\section*{Thermal fluctuation and radiation limits of a microbolometer}

A microbolometer pixel absorbs infrared power, warms up, and reports its temperature through a thermometer. Heat passes between the pixel and its surroundings in random portions, so its temperature fluctuates even when no signal arrives. This guide derives the detectivity set by these fluctuations,
\begin{equation}
D^*=\varepsilon\sqrt{\frac{A}{4kT^2G}},
\label{eq:goal}
\end{equation}
and then its value when radiation from one face is the sole path for heat. At each \textbf{Predict} prompt, cover the text below it and write down your own next step.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The pixel element has one internal temperature, a heat capacity $C$ and a total thermal conductance $G$ to its surroundings. Deviations from the mean temperature are small enough for a linear heat balance.
\item The element, its support legs, the silicon readout chip and the scene share the mean temperature $T$. The signal is a small addition, and heating by the bias current is left out.
\item The random power exchanged with the surroundings has a white spectrum.
\item The element absorbs a fraction $\varepsilon$ of the signal power incident on its front area $A$. The same $\varepsilon$ is its emissivity at all wavelengths and angles that matter for heat exchange.
\item The thermometer and the readout respond linearly and add no noise.
\end{enumerate}

Spectral densities are one-sided: a fluctuating quantity $x$ with zero mean has $\langle x^2\rangle=\int_0^\infty S_x(f)\,df$. The angular frequency is $\omega=2\pi f$, $k$ is the Boltzmann constant and $\sigma$ is the Stefan--Boltzmann constant.

\subsection*{Step 1: the size of the temperature fluctuation}

The element exchanges energy with surroundings at temperature $T$. Its states of energy $E_i$ therefore have canonical probabilities proportional to $e^{-\beta E_i}$, with $\beta=1/(kT)$. Let $Z=\sum_i e^{-\beta E_i}$. One derivative of $\ln Z$ gives the mean energy, and a second gives the variance:
\begin{equation}
\langle E\rangle=-\frac{\partial\ln Z}{\partial\beta},\qquad
\langle(\delta E)^2\rangle=\frac{\partial^2\ln Z}{\partial\beta^2}
=-\frac{\partial\langle E\rangle}{\partial\beta}.
\end{equation}
Since $d\beta=-dT/(kT^2)$ and $C=\partial\langle E\rangle/\partial T$, the variance is
\begin{equation}
\langle(\delta E)^2\rangle=kT^2C .
\label{eq:energy}
\end{equation}

\textbf{Predict.} The thermometer reports temperature, not energy. How does the mean-square temperature fluctuation depend on $C$?

\textbf{Next step.} An energy excess $\delta E$ corresponds to a temperature excess $\delta T=\delta E/C$. Dividing \eqref{eq:energy} by $C^2$ gives
\begin{equation}
\langle(\delta T)^2\rangle=\frac{kT^2}{C}.
\label{eq:variance}
\end{equation}
The conductance $G$ is absent. It decides how fast the fluctuations come and go, and hence how they are spread over frequency.

\subsection*{Step 2: the spectrum of the fluctuation}

Let $p(t)$ be the random part of the power flowing into the element. Energy conservation gives
\begin{equation}
C\,\frac{d\,\delta T}{dt}+G\,\delta T=p(t).
\label{eq:langevin}
\end{equation}
The first term is the stored heat. The second is the heat that returns to the surroundings because the element is warmer than they are. At angular frequency $\omega$ the derivative becomes a factor $i\omega$, so the temperature amplitude is the power amplitude divided by $G+i\omega C$. Spectral densities transform with the squared modulus:
\begin{equation}
S_T(f)=\frac{S_p}{G^2+\omega^2C^2}.
\label{eq:filter}
\end{equation}
By premise 3, $S_p$ does not depend on $f$, but its value is still unknown.

\textbf{Predict.} Which result already derived fixes $S_p$?

\textbf{Next step.} The integral of $S_T$ over all frequencies must equal the variance \eqref{eq:variance}. With $u=2\pi fC/G$,
\begin{equation}
\int_0^\infty\frac{df}{G^2+(2\pi fC)^2}
=\frac{1}{2\pi GC}\int_0^\infty\frac{du}{1+u^2}
=\frac{1}{4GC}.
\label{eq:lorentz}
\end{equation}
Equating $S_p/(4GC)$ to $kT^2/C$ gives
\begin{equation}
S_p=4kT^2G .
\label{eq:sp}
\end{equation}
The heat capacity has cancelled. A larger $C$ lowers the total temperature variance, but it also narrows the band in which that variance lies. The random power that drives the element is set by $T$ and $G$.

\subsection*{Step 3: the response to a signal}

Let the incident signal contain a component $P_1\cos\omega t$, with root-mean-square value $P_{\mathrm s}=P_1/\sqrt2$. The absorbed part is $\varepsilon P_1\cos\omega t$. It enters \eqref{eq:langevin} on the right-hand side, beside $p(t)$. Because the equation is linear, signal and noise can be solved separately. The steady signal response is
\begin{equation}
\delta T_{\mathrm s}(t)=\varepsilon P_1\,
\frac{G\cos\omega t+\omega C\sin\omega t}{G^2+\omega^2C^2}.
\label{eq:response}
\end{equation}
Substitution confirms it: in $C\,d\delta T_{\mathrm s}/dt+G\,\delta T_{\mathrm s}$ the sine terms cancel, and the cosine terms add up to $\varepsilon P_1\cos\omega t$. The mean square over a period is
\begin{equation}
\langle\delta T_{\mathrm s}^2\rangle
=\frac{\varepsilon^2P_{\mathrm s}^2}{G^2+\omega^2C^2}.
\label{eq:signal}
\end{equation}

\textbf{Predict.} Signal and noise both weaken at high frequency. Does their ratio depend on frequency?

\textbf{Next step.} Take a narrow band $\Delta f$ around the signal frequency, over which the denominator is constant. By \eqref{eq:filter} and \eqref{eq:sp}, the noise in this band is $4kT^2G\,\Delta f/(G^2+\omega^2C^2)$. The denominator is the same as in \eqref{eq:signal}, so
\begin{equation}
\frac{\langle\delta T_{\mathrm s}^2\rangle}{S_T\,\Delta f}
=\frac{\varepsilon^2P_{\mathrm s}^2}{4kT^2G\,\Delta f}.
\label{eq:snr}
\end{equation}
The ratio does not depend on frequency. The temperature coefficient of the silicon-germanium thermometer drops out too: by premise 5 it multiplies the signal and the temperature noise by the same factor.

\subsection*{Step 4: from noise to detectivity}

The noise-equivalent power, NEP, is the incident root-mean-square signal that makes the ratio \eqref{eq:snr} equal to one, divided by $\sqrt{\Delta f}$:
\begin{equation}
\mathrm{NEP}=\frac{\sqrt{4kT^2G}}{\varepsilon}.
\label{eq:nep}
\end{equation}
Its unit is W/$\sqrt{\mathrm{Hz}}$. The detectivity is defined by $D^*=\sqrt A/\mathrm{NEP}$, which turns \eqref{eq:nep} into \eqref{eq:goal}.

The area appears in the definition for a reason. If $G$ grows in proportion to $A$, the NEP grows as $\sqrt A$, and $D^*$ stays fixed. Heat exchange by radiation has this property.

\subsection*{Step 5: radiation from one face}

Remove the heat flow through the legs and let the rear face exchange nothing. The front face sees black surroundings at temperature $T$ over its full hemisphere. When the element is at temperature $T_{\mathrm e}$, the Stefan--Boltzmann law and premise 4 give its net radiative loss:
\begin{equation}
Q=\varepsilon\sigma A\left(T_{\mathrm e}^4-T^4\right).
\label{eq:loss}
\end{equation}

\textbf{Predict.} At $T_{\mathrm e}=T$ the net loss is zero. Is the conductance zero as well?

\textbf{Next step.} The conductance is the slope of the loss, not its value:
\begin{equation}
G_{\mathrm r}=\left.\frac{dQ}{dT_{\mathrm e}}\right|_{T_{\mathrm e}=T}
=4\varepsilon\sigma AT^3 .
\label{eq:gr}
\end{equation}
Inserting $G=G_{\mathrm r}$ into \eqref{eq:goal} gives
\begin{equation}
D^*_{\mathrm r}=\varepsilon\sqrt{\frac{A}{4kT^2\cdot4\varepsilon\sigma AT^3}}
=\sqrt{\frac{\varepsilon}{16k\sigma T^5}}.
\label{eq:rad}
\end{equation}
The area cancels, as expected. The absorptivity survives as a square root: it raises the signal power in proportion to $\varepsilon$, but it also raises the random power amplitude in proportion to $\sqrt\varepsilon$. For $\varepsilon=1$ at 300~K the limit is 1.81 × 10¹⁰~cm~$\sqrt{\mathrm{Hz}}$/W.

\subsection*{Step 6: the same limit counted in photons}

The factor 16 can be checked by a route that uses neither $C$ nor $G$. Take a black face, $\varepsilon=1$, and a narrow interval $d\nu$ of optical frequency. The mean number of photons per mode is
\begin{equation}
n=\frac{1}{e^{h\nu/(kT)}-1}.
\end{equation}
Black-body radiation delivers $M\,n\,d\nu$ photons per unit time to one face, with $M=2\pi\nu^2A/c^2$ for both polarisations together. This describes $M$ streams of modes. In a time $t$ much longer than $1/d\nu$, each stream supplies $t\,d\nu$ modes, whose photon numbers are taken as independent and thermally distributed.

\textbf{Predict.} What is the energy variance of one mode? Equation \eqref{eq:energy} already contains the answer.

\textbf{Next step.} A mode has mean thermal energy $h\nu n$, so its heat capacity is $\partial(h\nu n)/\partial T$. Equation \eqref{eq:energy} then gives
\begin{equation}
(h\nu)^2n(n+1)=kT^2\,\frac{\partial(h\nu n)}{\partial T}.
\label{eq:mode}
\end{equation}
The energy received in time $t$ has the variance $t\int_0^\infty M(h\nu)^2n(n+1)\,d\nu$. White power noise of one-sided density $S$ gives its time integral the variance $St/2$. Comparing the two, the incoming radiation has
\begin{equation}
S_{\mathrm{in}}=2\int_0^\infty M(h\nu)^2n(n+1)\,d\nu
=2kT^2\frac{d}{dT}\int_0^\infty M\,h\nu\,n\,d\nu .
\end{equation}
The last integral is the total power $\sigma AT^4$ arriving on the face, so
\begin{equation}
S_{\mathrm{in}}=2kT^2\cdot4\sigma AT^3=8k\sigma AT^5 .
\label{eq:in}
\end{equation}

\textbf{Predict.} This is half of what \eqref{eq:sp} and \eqref{eq:gr} require for $\varepsilon=1$. Where is the other half?

\textbf{Next step.} The element also emits. At equal temperature its emission has the same mode statistics. For a black face the outgoing stream is independent of the incoming one, so the two densities add:
\begin{equation}
S_{\mathrm{in}}+S_{\mathrm{out}}=16k\sigma AT^5=4kT^2\left(4\sigma AT^3\right).
\end{equation}
This agrees with $4kT^2G_{\mathrm r}$. The thermal fluctuation limit of a radiatively coupled black element and its photon noise limit are one and the same. Adding photon noise to \eqref{eq:sp} as a further term would count it twice.

\subsection*{Step 7: legs and radiation together}

A suspended pixel also loses heat through its legs, with conductance $G_{\mathrm l}$. The two paths are parallel, so $G=G_{\mathrm l}+G_{\mathrm r}$.

\textbf{Predict.} By what factor does the pixel fall short of its radiation limit?

\textbf{Next step.} At fixed $\varepsilon$, $A$ and $T$, equation \eqref{eq:goal} gives $D^*\propto G^{-1/2}$. Therefore
\begin{equation}
D^*=D^*_{\mathrm r}\sqrt{\frac{G_{\mathrm r}}{G_{\mathrm l}+G_{\mathrm r}}}.
\label{eq:both}
\end{equation}
Since $G_{\mathrm l}\ge0$, the pixel cannot exceed $D^*_{\mathrm r}$ under the stated premises.

Thinner legs bring $D^*$ closer to this bound, but they also slow the pixel. Its thermal time constant is $\tau=C/G$. Replacing $G$ by $C/\tau$ in \eqref{eq:goal} gives
\begin{equation}
D^*=\varepsilon\sqrt{\frac{A\tau}{4kT^2C}}.
\label{eq:tau}
\end{equation}
At fixed heat capacity, doubling the detectivity costs a fourfold time constant. Lowering $C$ together with $G$ avoids this cost.

\subsection*{Numerical illustration: a silicon-germanium pixel}

Consider a model pixel with a silicon-germanium thermometer, a pitch of 25~$\mu$m and a common temperature of 320~K. The following parameters are assumed: a fill factor of 0.8, an absorptivity of 0.8, a leg conductance of 5 × 10⁻⁸~W/K and a heat capacity of 3 × 10⁻¹⁰~J/K. The results therefore belong to this model.

The absorbing area is the fill factor times the square of the pitch, $A=$~500~$\mu$m$^2$. Equation \eqref{eq:gr} gives a radiative conductance of 2.97 × 10⁻⁹~W/K.

\textbf{Predict.} Which path sets the noise of this pixel, the legs or the radiation?

\textbf{Next step.} The leg conductance is 16.8~times the radiative one, so the legs set most of the noise power. With the total conductance $G=$~5.30 × 10⁻⁸~W/K, the formulas above give:

\begin{center}
\begin{tabular}{lll}
Quantity & Equation & Value\\
\hline
Root-mean-square $\delta T$ & \eqref{eq:variance} & 6.86 × 10⁻⁵~K\\
Time constant $\tau=C/G$ & & 5.66~ms\\
NEP & \eqref{eq:nep} & 6.84 × 10⁻¹³~W/$\sqrt{\mathrm{Hz}}$\\
$D^*$ with legs and radiation & \eqref{eq:goal} & 3.27 × 10⁹~cm~$\sqrt{\mathrm{Hz}}$/W\\
$D^*_{\mathrm r}$ with radiation alone & \eqref{eq:rad} & 1.38 × 10¹⁰~cm~$\sqrt{\mathrm{Hz}}$/W
\end{tabular}
\end{center}

The model pixel reaches a fraction 0.237 of its own radiation limit, which equals $\sqrt{G_{\mathrm r}/G}$ as \eqref{eq:both} requires.

\textbf{Predict.} Halve the leg conductance and keep everything else. Does $D^*$ rise by the full factor $\sqrt2$?

\textbf{Answer.} No. The radiative part of $G$ stays, so $D^*$ rises by a factor of 1.376, while the time constant grows by the square of that factor, to 10.7~ms.

How far must the leg conductance fall before radiation sets the detectivity? The plot shows $D^*$ from \eqref{eq:goal} against $G_{\mathrm l}$, with the temperature held at 320~K, the absorptivity at 0.8 and the absorbing area at 500~$\mu$m$^2$. The model pixel lies on the falling part of the curve, which levels off towards $D^*_{\mathrm r}$ only when $G_{\mathrm l}$ is well below $G_{\mathrm r}$.

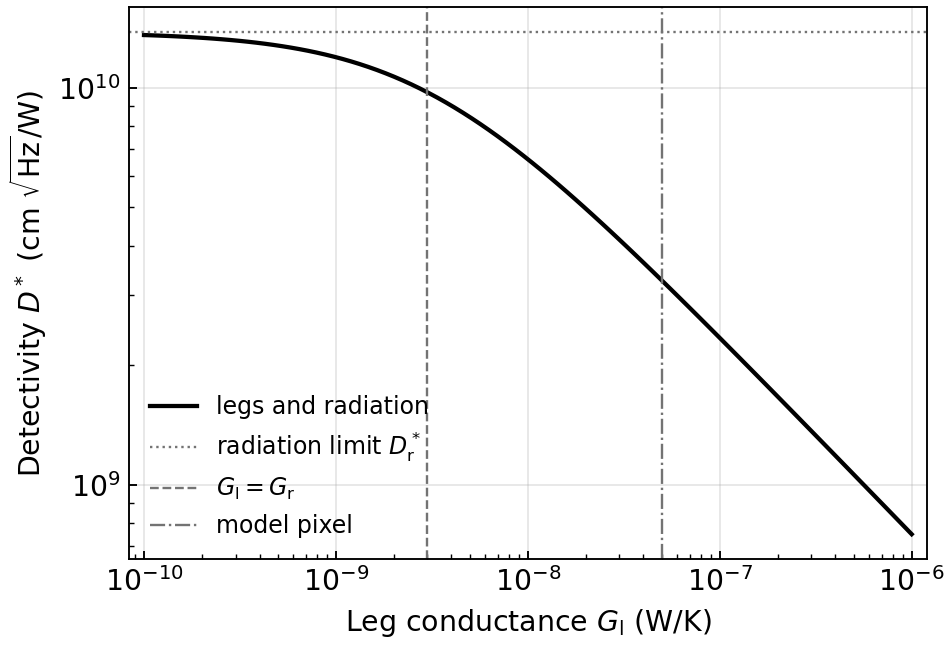

